# Standard error of a step-averaged platen motor current with autocorrelated samples

## Question

I am building a virtual-metrology model for copper chemical-mechanical planarization (CMP). One of its inputs is the platen motor current, averaged over the main polishing step. I need the standard deviation of that average due to current fluctuations within the step.

The trace has $n =$ 400 samples at an interval $\Delta =$ 0.1 s. Counting one interval per sample, the window is $T = n\Delta =$ 40 s. I model the current as

$$I_t = \mu + x_t, \qquad x_t = \phi\,x_{t-1} + e_t ,$$

with $\mu$ constant during the step, $x_t$ stationary with zero mean, and $e_t$ zero-mean noise of constant variance, uncorrelated with itself at other times and with all earlier $x$. The assumed model parameters are a standard deviation $s =$ 0.25 A for a single current sample and a lag-one correlation $\phi =$ 0.9.

My first attempt was $s/\sqrt n =$ 0.0125 A, but neighbouring samples are clearly not independent.

1. What is the standard deviation of the step average?
2. How many independent samples is the trace worth?
3. What window would bring the standard deviation down to 0.04 A at the same sampling interval?
4. Would sampling twice as fast over the original window help? For this part, assume that the fluctuation has correlation $e^{-|t|/\tau}$ at every time lag $t$, with $\tau$ chosen to match $\phi$.

## Answer

The correlation raises the standard deviation to 0.0538 A, and the trace is worth about 21 independent samples. A longer window helps; faster sampling gains very little here. The derivation follows.

### Covariance between samples

Let $\gamma_k$ be the covariance of two samples $k$ intervals apart, so $\gamma_0 = s^2$. Multiply the model equation for $x_{t+k}$ by $x_t$ and average. For $k\ge1$ the noise term drops out, leaving

$$\gamma_k = \phi\,\gamma_{k-1} \quad\Rightarrow\quad \gamma_k = s^2\phi^{k}.$$

Here $s^2$ is the variance of the current itself. Taking variances on both sides of the model equation gives the noise variance as $(1-\phi^2)s^2$.

### Variance of the average

The variance of $\bar I = \frac1n\sum_t I_t$ is the sum of all pairwise covariances divided by $n^2$. There are $n$ diagonal terms and $2(n-k)$ terms at separation $k$:

$$\operatorname{Var}(\bar I) = \frac{s^2}{n^2}\left[n + 2S\right], \qquad S=\sum_{k=1}^{n-1}(n-k)\phi^k .$$

To evaluate $S$, write it as a sum of partial geometric sums. The power $\phi^k$ appears in those with $m=k,\dots,n-1$, which is $n-k$ times:

$$S=\sum_{m=1}^{n-1}\sum_{k=1}^{m}\phi^k
=\sum_{m=1}^{n-1}\frac{\phi(1-\phi^m)}{1-\phi}
=\frac{\phi}{1-\phi}\left[n-\frac{1-\phi^n}{1-\phi}\right].$$

Substitution gives, for $|\phi|<1$ and any $n$,

$$\boxed{\operatorname{Var}(\bar I)=\frac{s^2}{n}\left[\frac{1+\phi}{1-\phi}-\frac{2\phi(1-\phi^n)}{n(1-\phi)^2}\right]}$$

At fixed $\phi$ the second term vanishes as $n\to\infty$, so for large $n$

$$\operatorname{Var}(\bar I)\simeq\frac{s^2}{n}\,\frac{1+\phi}{1-\phi}.$$

### 1. Standard deviation of your step average

The first term in the bracket is 19.00 and the second is 0.4500. Both are pure numbers, so the square root carries the unit of $s$:

$$\sigma_{\bar I} = (0.25\ \text{A})\sqrt{\frac{18.55}{400}} = 0.0538\ \text{A}.$$

The large-$n$ formula gives 0.0545 A. Your independent-sample estimate is too small by a factor of 4.31.

The boxed formula is compared with the large-$n$ formula and the independent-sample estimate $s/\sqrt n$ in the plot of standard deviation against the number of samples, with $s =$ 0.25 A and $\phi =$ 0.9 held fixed. The full result starts at the independent-sample value for a single sample, falls much more slowly at first, and then merges with the large-$n$ formula, which stays above $s/\sqrt n$ by a constant factor.

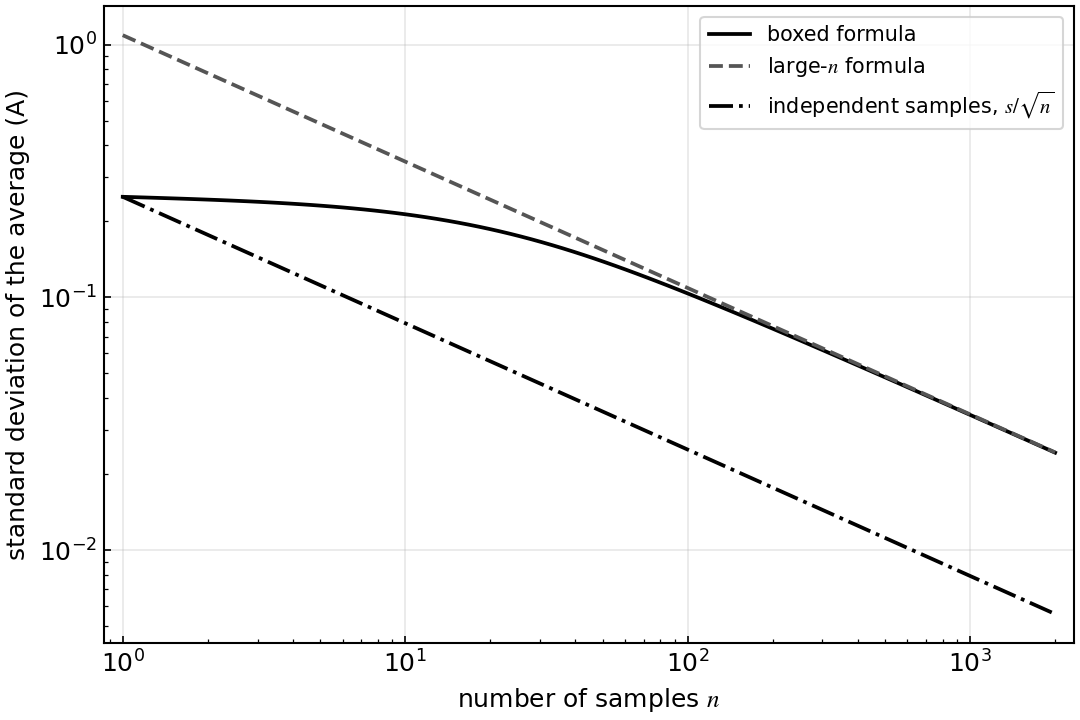

### 2. Effective sample count

Define $n_\text{eff}$ as the number of uncorrelated samples, each of variance $s^2$, whose average would have the same variance. Then $s^2/n_\text{eff}=\operatorname{Var}(\bar I)$, and for large $n$

$$n_\text{eff}\simeq n\,\frac{1-\phi}{1+\phi} = 21.1.$$

With the full bracket the count is 21.6.

### 3. Window for the target

For $0<\phi<1$ the second term in the bracket is positive and is subtracted. The large-$n$ variance is therefore an upper bound, and a window of $N$ samples is long enough if

$$N\ \ge\ \frac{s^2}{\sigma_\text{target}^2}\,\frac{1+\phi}{1-\phi}
=\frac{(0.25\ \text{A})^2}{(0.04\ \text{A})^2}\times 19.00 = 742.2.$$

Rounding up gives $N=$ 743 samples, or $N\Delta =$ 74.3 s. Putting this $N$ into the boxed formula gives 0.0397 A, which meets the target. The longer window must still satisfy the model's premises, including a constant $\mu$.

### 4. Sampling twice as fast

Matching the exponential correlation to your data gives

$$\phi=e^{-\Delta/\tau}\quad\Rightarrow\quad \tau=-\frac{\Delta}{\ln\phi}=0.949\ \text{s}.$$

Halving the interval changes two things: $n$ becomes $2n$, and the lag-one correlation rises to $\sqrt\phi =$ 0.949. The boxed formula with these replacements gives 0.05382 A, against 0.05384 A before. The standard deviation falls by just 0.036 %.

The reason becomes clear when the large-$n$ count is written in terms of time. With $n=T/\Delta$ and $\phi=e^{-\Delta/\tau}$,

$$n_\text{eff}\simeq\frac{T}{\Delta}\tanh\frac{\Delta}{2\tau}\;<\;\frac{T}{2\tau},$$

because $\tanh u<u$ for $u>0$. As $\Delta\to0$ the expression tends to $T/(2\tau)$, which is 21.1 for your window. Your present sampling already gives 21.1, so there is little left to gain.

This use of the large-$n$ formula at small $\Delta$ requires $T\gg\tau$. The ratio of the second bracket term to the first is

$$\frac{2\phi(1-\phi^n)}{n(1-\phi^2)}=\frac{1-e^{-T/\tau}}{n\sinh(\Delta/\tau)}<\frac{\tau}{T},$$

since $\sinh u>u$ for $u>0$. For your trace this ratio is 0.0237. A long window compared with $\tau$ thus justifies the approximation at any sampling interval, whereas a large number of samples packed into a short window does not.